# Margin comments on the Hillert relation for the hydride plateau of Pd–Ag–H

**The annotated result.** A stress-free palladium–silver contact layer takes up hydrogen and splits into a hydrogen-poor phase $\alpha$ and a hydrogen-rich phase $\beta$. Let $u_\mathrm H$ and $u_\mathrm{Ag}$ be the moles of hydrogen and of silver per mole of metal, Pd plus Ag. For little silver, the hydrogen activity $a$ of the two-phase equilibrium is related to its value $a_0$ without silver by

$$\ln\frac{a}{a_0}=-\frac{(K-1)\,u_\mathrm{Ag}^\alpha}{u_\mathrm H^\beta-u_\mathrm H^\alpha},\qquad K=\frac{u_\mathrm{Ag}^\beta}{u_\mathrm{Ag}^\alpha}.$$

The comments supply the premises, the steps between the Gibbs–Duhem equations and this formula, and the change that follows when the metal atoms cannot move.

## Comment 1. On "equilibrium": what is held fixed

From here on, $y$ stands for $u_\mathrm{Ag}$ and $u$ for $u_\mathrm H$. The palladium fraction of the metal is then $1-y$. The superscript $\varphi$ means $\alpha$ or $\beta$. The premises are these.

1. Temperature $T$ and the pressure $P$ on the solids are fixed. The hydrogen partial pressure $p$ is a separate variable, and an insoluble carrier gas makes up the rest of $P$.
2. Both phases are homogeneous bulk phases. Interface and stress energies are left out of the model.
3. Pd, Ag and H each have the same chemical potential in $\alpha$ and $\beta$. All three can therefore pass between the phases. Comment 8 replaces this premise.
4. Silver dissolves as single atoms on metal sites and obeys Henry's law at fixed hydrogen potential.
5. At small $y$ the properties of each phase are smooth functions of $\mu_\mathrm H$ and $y$, apart from the logarithm in Henry's law. Without silver the two phases coexist with different hydrogen contents, $u_0^\beta>u_0^\alpha$.

The phase rule gives three components, two solid phases and hence $3-2+2=3$ degrees of freedom. Fixing $T$ and $P$ leaves one, for which $y^\alpha$ can serve. Without silver the same count leaves none. The hydrogen potential then has one value $\mu_0$ throughout the two-phase field, which is the plateau.

The activity is defined by $\mu_\mathrm H=\mu_\mathrm H^\circ+RT\ln a$, with the same reference $\mu_\mathrm H^\circ$ with and without silver. Hence $RT\ln(a/a_0)=\mu_\mathrm H-\mu_0$, and the choice of reference drops out.

## Comment 2. On "per mole of metal": the normalisation does work

The Gibbs energy of a phase is homogeneous of first degree in the amounts $n_i$, so $G=\sum_i n_i\mu_i$. Its differential is $\sum_i n_i\,d\mu_i+\sum_i\mu_i\,dn_i$. At fixed $T$ and $P$ it is also $dG=\sum_i\mu_i\,dn_i$. The difference is $\sum_i n_i\,d\mu_i=0$. Division by $n_\mathrm{Pd}+n_\mathrm{Ag}$ gives, for each phase,

$$(1-y^\varphi)\,d\mu_\mathrm{Pd}+y^\varphi\,d\mu_\mathrm{Ag}+u^\varphi\,d\mu_\mathrm H=0 .$$

The potentials carry no phase label here, because they remain equal in both phases along the equilibrium. Subtracting the equation for $\alpha$ from that for $\beta$ yields

$$(y^\beta-y^\alpha)\,(d\mu_\mathrm{Ag}-d\mu_\mathrm{Pd})+(u^\beta-u^\alpha)\,d\mu_\mathrm H=0 .$$

The coefficient of $d\mu_\mathrm{Pd}$ is the difference of the palladium fractions. Since the two metal fractions add to one in each phase, it is minus the difference of the silver fractions. It therefore vanishes with the silver content. This is what the normalisation per mole of metal achieves.

## Comment 3. On "small addition": why one term survives

Henry's law at fixed hydrogen potential reads

$$\mu_\mathrm{Ag}^\varphi=RT\ln y^\varphi+h^\varphi(\mu_\mathrm H)+r^\varphi(\mu_\mathrm H,y^\varphi),$$

with one reference for silver in both phases. The smooth remainder $r^\varphi$ vanishes at $y^\varphi=0$. The function $h^\varphi$ holds the binding of a lone silver atom in phase $\varphi$, including its interaction with hydrogen.

The differential of this law in $\alpha$ contains $RT\,dy^\alpha/y^\alpha$, plus bounded coefficients times $dy^\alpha$ and $d\mu_\mathrm H$. In the subtracted equation it is multiplied by

$$y^\beta-y^\alpha=(K-1)\,y^\alpha .$$

The factor $y^\alpha$ cancels the singular denominator and leaves $(K-1)RT\,dy^\alpha$. The bounded parts keep the factor $y^\alpha$ and are of higher order.

The palladium term needs its own check. The Gibbs–Duhem equation of $\alpha$ gives

$$d\mu_\mathrm{Pd}=-\frac{y^\alpha\,d\mu_\mathrm{Ag}+u^\alpha\,d\mu_\mathrm H}{1-y^\alpha}.$$

Here too $y^\alpha\,d\mu_\mathrm{Ag}$ is free of the singularity, so $d\mu_\mathrm{Pd}$ has bounded coefficients. After multiplication by $(K-1)y^\alpha$ it is of higher order as well. The result is

$$\big[(K-1)RT+O(y^\alpha)\big]dy^\alpha+\big[u^\beta-u^\alpha+O(y^\alpha)\big]d\mu_\mathrm H=0 .$$

The symbol $O(y)$ denotes terms bounded by a constant times $y$ as $y\to0$.

## Comment 4. On "K": why it may be taken as constant

Equality of the silver potential in the two phases gives

$$RT\ln K=h^\alpha(\mu_\mathrm H)-h^\beta(\mu_\mathrm H)+r^\alpha-r^\beta .$$

As silver is removed, $\mu_\mathrm H\to\mu_0$ and the remainders vanish. The ratio approaches

$$K_0=\exp\frac{h^\alpha(\mu_0)-h^\beta(\mu_0)}{RT},$$

and by smoothness $K=K_0+O(y^\alpha)$. The hydrogen contents likewise approach $u_0^\alpha$ and $u_0^\beta$. With $\Delta u=u_0^\beta-u_0^\alpha$, the last equation of Comment 3 becomes

$$\frac{d\mu_\mathrm H}{dy^\alpha}=-\frac{RT\,(K_0-1)}{\Delta u}+O(y^\alpha).$$

Integration from $0$ to $y^\alpha$ and division by $RT$ give

$$\boxed{\;\ln\frac{a}{a_0}=-\frac{(K_0-1)\,y^\alpha}{\Delta u}+O\big((y^\alpha)^2\big)\;}$$

Replacing $K_0$ and $\Delta u$ by their values in the alloy changes terms of second order, so the annotated formula is the same statement.

## Comment 5. On "independent of the solution model": where the chemistry went

A second route shows the role of the solvent. At fixed $\mu_\mathrm H$, the Gibbs–Duhem equation of one phase is $(1-y)\,d\mu_\mathrm{Pd}=-y\,d\mu_\mathrm{Ag}$. Its right side is $-RT\,dy$ plus terms of order $y\,dy$. Integration gives Raoult's law to first order,

$$\mu_\mathrm{Pd}^\varphi=\omega^\varphi(\mu_\mathrm H)-RT\,y^\varphi+O(y^2).$$

Here $\omega^\varphi$ is the palladium potential in the silver-free phase. By the Gibbs–Duhem equation at $y=0$ it obeys $d\omega^\varphi=-u^\varphi\,d\mu_\mathrm H$. The two functions are equal at $\mu_0$, so near it

$$\omega^\alpha-\omega^\beta=\Delta u\,(\mu_\mathrm H-\mu_0)+O\big((\mu_\mathrm H-\mu_0)^2\big).$$

Equality of the palladium potentials then requires $\Delta u\,(\mu_\mathrm H-\mu_0)=-RT(y^\beta-y^\alpha)$ to first order. This is the boxed result again.

The functions $h^\varphi$ do not appear in this second derivation. Silver dilutes palladium in both phases, and the more diluted phase is stabilised. The solution model enters through the value of $K_0$. Once $K_0$, $y^\alpha$ and $\Delta u$ are known, no further interaction parameter enters at first order.

## Comment 6. On "partitions to the rich phase": sign, slope and a trap

In terms of the two silver contents the result is

$$\ln\frac{a}{a_0}=-\frac{y^\beta-y^\alpha}{u^\beta-u^\alpha}.$$

Exchanging the labels $\alpha$ and $\beta$ leaves it unchanged. In an isothermal section with $u$ as abscissa and $y$ as ordinate, the fraction is the slope of the tie line. A tie line that rises towards the hydrogen-rich phase lowers the activity, and a falling one raises it. A horizontal one, $K=1$, leaves no first-order shift.

The trap lies in mole fractions that count hydrogen. The silver mole fraction is $x_\mathrm{Ag}=y/(1+u)$, so that

$$\frac{x_\mathrm{Ag}^\beta}{x_\mathrm{Ag}^\alpha}=K\,\frac{1+u^\alpha}{1+u^\beta}.$$

For $1<K<(1+u^\beta)/(1+u^\alpha)$ this ratio is below one although the activity falls. The sign must be read from the ratio per mole of metal.

For equilibrium with ideal hydrogen gas, $\tfrac12\mathrm H_2=\mathrm H$ gives $\mu_\mathrm H=\tfrac12\mu_{\mathrm H_2}$. Since $\mu_{\mathrm H_2}$ varies as $RT\ln p$, the activity is proportional to $\sqrt p$. Therefore

$$\ln\frac{p}{p_0}=2\ln\frac{a}{a_0}.$$

## Comment 7. On "$u_\mathrm{Ag}^\alpha$": the plateau acquires a slope

The content $y^\alpha$ is that of one phase. A layer is specified by its overall silver fraction $\bar y$. Let $f$ be the fraction of metal atoms that sit in $\beta$. Conservation of silver gives $\bar y=(1-f)y^\alpha+fKy^\alpha$, hence

$$y^\alpha=\frac{\bar y}{1+f(K-1)},\qquad \ln\frac{a}{a_0}=-\frac{\bar y}{\Delta u}\,\frac{K-1}{1+f(K-1)} .$$

At the start of the conversion, $f=0$, the shift is $-(K-1)\bar y/\Delta u$. At its end, $f=1$, it is $-(1-1/K)\bar y/\Delta u$. Its derivative with respect to $f$ is

$$\frac{\bar y}{\Delta u}\,\frac{(K-1)^2}{\big[1+f(K-1)\big]^2}\ \ge 0 .$$

The activity therefore rises during hydrogen uptake for $K>1$ and for $K<1$ alike. For $K=1$ the plateau remains flat to first order.

## Comment 8. On "can pass between the phases": frozen metal atoms

Now suppose that hydrogen moves but the metal atoms do not exchange places. This replaces premise 3. Both phases then keep the silver fraction $\bar y$, and the boundary between them advances by converting metal of that composition. Hydrogen still has one potential. The second condition is that converting metal in the fixed proportion costs no Gibbs energy,

$$(1-\bar y)\mu_\mathrm{Pd}^\alpha+\bar y\mu_\mathrm{Ag}^\alpha=(1-\bar y)\mu_\mathrm{Pd}^\beta+\bar y\mu_\mathrm{Ag}^\beta .$$

Insert Raoult's law from Comment 5 and Henry's law from Comment 3. The terms $-RT\bar y$ and $RT\bar y\ln\bar y$ are the same on both sides and cancel. What remains is

$$(1-\bar y)(\omega^\alpha-\omega^\beta)+\bar y\,(h^\alpha-h^\beta)=O(\bar y^2).$$

The first difference is $\Delta u(\mu_\mathrm H-\mu_0)$ to first order. The second is $RT\ln K_0$ at leading order, by Comment 4. Hence

$$\ln\frac{a}{a_0}=-\frac{\bar y\,\ln K_0}{\Delta u}\qquad\text{(frozen metal)}.$$

Here $K_0$ is the ratio that silver would reach if it could move. Both phases actually contain the same silver fraction, and inserting that actual ratio, one, into the boxed formula would wrongly predict no shift. The fraction $f$ does not enter the frozen condition, so this plateau is flat.

## Comment 9. On the relation between the two plateaus

The average of the sloping shift over the conversion is

$$-\frac{\bar y}{\Delta u}\int_0^1\frac{K-1}{1+f(K-1)}\,df=-\frac{\bar y\ln K}{\Delta u},$$

which is the frozen shift. The reason is thermodynamic. At fixed amounts of metal, $dG=\mu_\mathrm H\,dn_\mathrm H$ holds along both paths, because the quantities free to adjust are already at their equilibrium values. Both paths run from the same homogeneous $\alpha$ to the same homogeneous $\beta$, each with silver fraction $\bar y$. The areas under $\mu_\mathrm H$ against hydrogen content are therefore equal.

The limits of the two-phase fields differ by amounts of order $\bar y$ in hydrogen content. There the two curves differ by order $\bar y$ in $\mu_\mathrm H/RT$. These edges contribute to the area at order $\bar y^2$, so the first-order averages must agree.

Since the sloping shift is monotonic in $f$, its average lies between its end values. For $K\neq1$ the frozen plateau thus crosses the sloping one.

## Comment 10. On "first order": a model that can be solved beyond it

Let every metal atom own one interstitial site that holds at most one hydrogen atom, independently of the other sites. Let the metals mix randomly in each phase. Write $\lambda=a/a_0$.

A site has weight $1$ when empty and $w\lambda$ when filled, so its grand partition function is $1+w\lambda$. With $\theta=w/(1+w)$ for its occupancy at $\lambda=1$,

$$\frac{1+w\lambda}{1+w}=1-\theta+\theta\lambda .$$

Each site contributes $-RT$ times the logarithm of its partition function to the potential of its metal atom. Let $\theta_\varphi$ belong to sites of palladium and $\sigma_\varphi$ to sites of silver. Without silver, $\theta_\varphi=u_0^\varphi$. Define

$$Q=\frac{1-\theta_\beta+\theta_\beta\lambda}{1-\theta_\alpha+\theta_\alpha\lambda},\qquad S=\frac{1-\sigma_\beta+\sigma_\beta\lambda}{1-\sigma_\alpha+\sigma_\alpha\lambda}.$$

Random mixing adds $RT\ln(1-y)$ to the palladium potential and $RT\ln y$ to the silver potential. For mobile metals, equality of the silver potentials gives $y^\beta=K_0S\,y^\alpha$, and equality of the palladium potentials gives

$$\frac{1-K_0S\,y^\alpha}{1-y^\alpha}=Q .$$

For frozen metals, the condition of Comment 8 gives

$$(1-\bar y)\ln Q+\bar y\ln(K_0S)=0 .$$

Near $\lambda=1$, $Q=1+\Delta u(\lambda-1)$ and $S\to1$. The two equations then reduce to the first-order shifts of Comments 4 and 8. The occupancies $\sigma_\varphi$ drop out at this order.

## Comment 11. On the size of the shift: one illustration

Consider a contact layer with an overall silver fraction $\bar y=$ 0.02 of the metal, half converted, so that $f=$ 0.5. The hydrogen contents at the silver-free plateau are assumed to be $u_0^\alpha=$ 0.05 and $u_0^\beta=$ 0.55. The partition ratio is assumed to be $K_0=$ 1.4. These assumed values define a model of the Pd–Ag–H layer, and the shifts below belong to that model.

With mobile metals, conservation of silver gives $y^\alpha=$ 0.01667 and $y^\beta=$ 0.02333. The boxed relation then gives

$\ln(a/a_0)=$ −0.01333, and $p/p_0=$ 0.9737.

The hydrogen pressure is 2.63 percent below that of the silver-free plateau. The following table places this state among the others.

| Metal atoms | Stage | $y^\alpha$ | $y^\beta$ | $\ln(a/a_0)$ | $p/p_0$ |
|---|---|---|---|---|---|
| mobile | start, $f=0$ | 0.02 | 0.02800 | −0.01600 | 0.9685 |
| mobile | $f=$ 0.5 | 0.01667 | 0.02333 | −0.01333 | 0.9737 |
| mobile | end, $f=1$ | 0.01429 | 0.02 | −0.01143 | 0.9774 |
| frozen | every $f$ | 0.02 | 0.02 | −0.01346 | 0.9734 |

The ratio of silver mole fractions, with hydrogen counted, is 0.948. It is below one, while the pressure falls. This is the trap of Comment 6.

To test the first-order step, take the site model of Comment 10 with assumed silver-site occupancies $\sigma_\alpha=$ 0.1 and $\sigma_\beta=$ 0.6. At the same $y^\alpha$ as in the half-converted layer, its numerical solution for mobile metals is $\ln(a/a_0)=$ −0.01332. For frozen metals at the same $\bar y$ it is −0.01350. Both agree with the corresponding first-order values to within one percent.

The plateau for mobile metals rises throughout the conversion and crosses the flat frozen plateau at $f=$ 0.47. Plotted are the first-order shifts $\ln(a/a_0)$ against the fraction $f$ of metal atoms in $\beta$, with $\bar y=$ 0.02, $K_0=$ 1.4, $u_0^\alpha=$ 0.05 and $u_0^\beta=$ 0.55 held fixed.

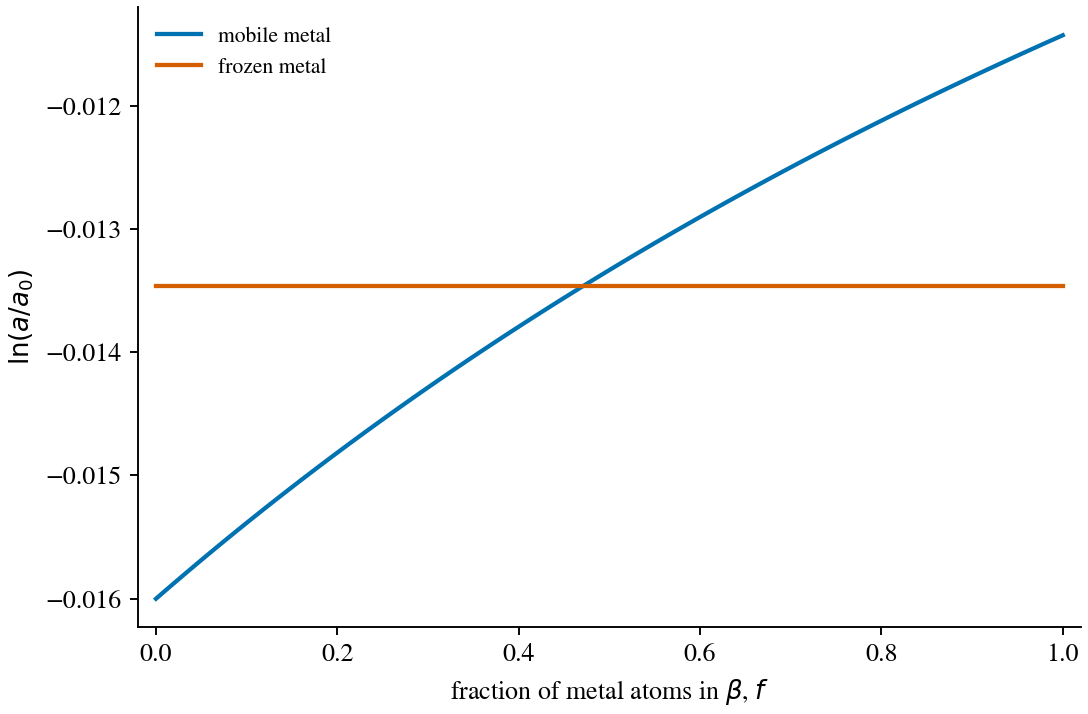

